A charged solute in an electrolyte is simulated in a cubic cell of side $L$, repeated in all directions. In this model, each unit point charge gathers a continuous ionic cloud that responds linearly, giving the screened potential $e^{-\kappa r}/r$ (atomic units, unit permittivity). Here the screening length $1/\kappa$ is half the cell side.

Panel (a) maps the potential of all charges. Panel (b) removes the bare potential $1/r$ of the central charge, and (c) removes its screened potential instead. Panel (d) compares the results along a line, with zero set in distant bulk electrolyte.

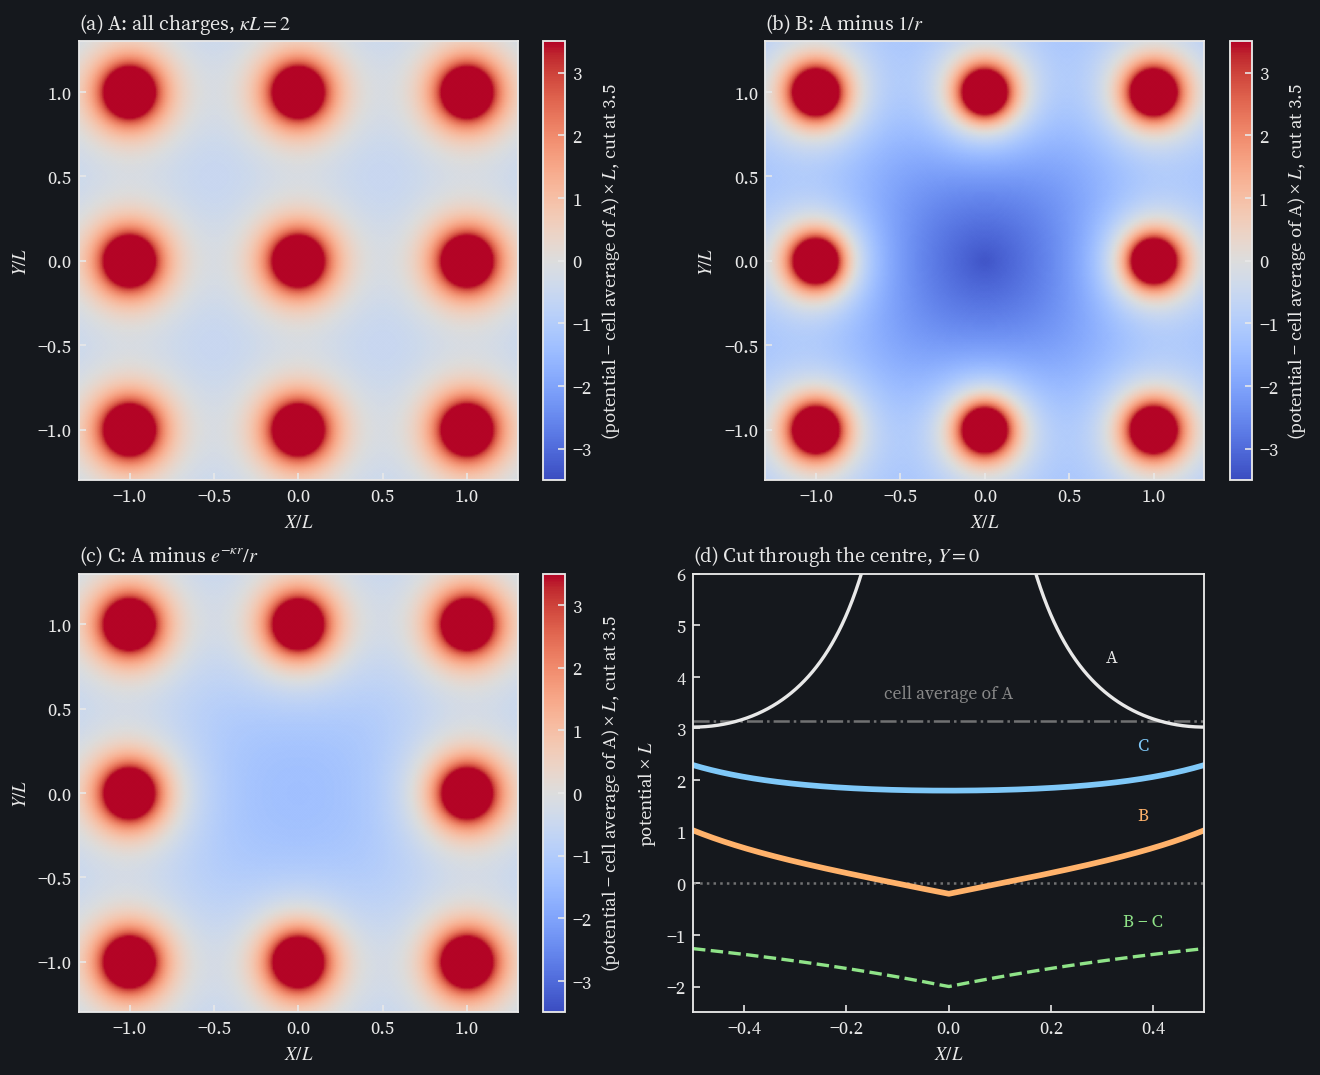

**What potential do the periodic images, with their clouds, produce at the central charge?**

1. A slightly negative one, given by the tip of curve B.
2. A clearly negative one, given by the blue centre of panel (c).
3. A positive one, given by the minimum of curve C.
4. A positive one, given by the dash-dotted line.

**Answer: 3.** Removing the screened potential takes away the central charge together with its own cloud. What remains comes from the images alone, and it is smooth at the centre.

**Why the others fail**

- **Option 1:** B still contains the central charge's cloud. The green curve isolates that cloud: its potential is $(e^{-\kappa r}-1)/r$, which tends to $-\kappa$ at the charge, or $-2$ on this axis. Raise the tip of B by 2 and it lands on the minimum of C. The tip itself betrays the cloud, whose density grows as $1/r$ towards the point charge. The sign is a second check: every screened image contributes positively, so their sum cannot lie below the dotted line.
- **Option 2:** The maps measure potential from the cell average of A. Add the height of the dash-dotted line to the colour value at the centre of (c), and the result is positive, in agreement with C.
- **Option 4:** That line averages curve A's full potential over the cell, so it includes the central charge and its cloud. It is also not a value at the centre.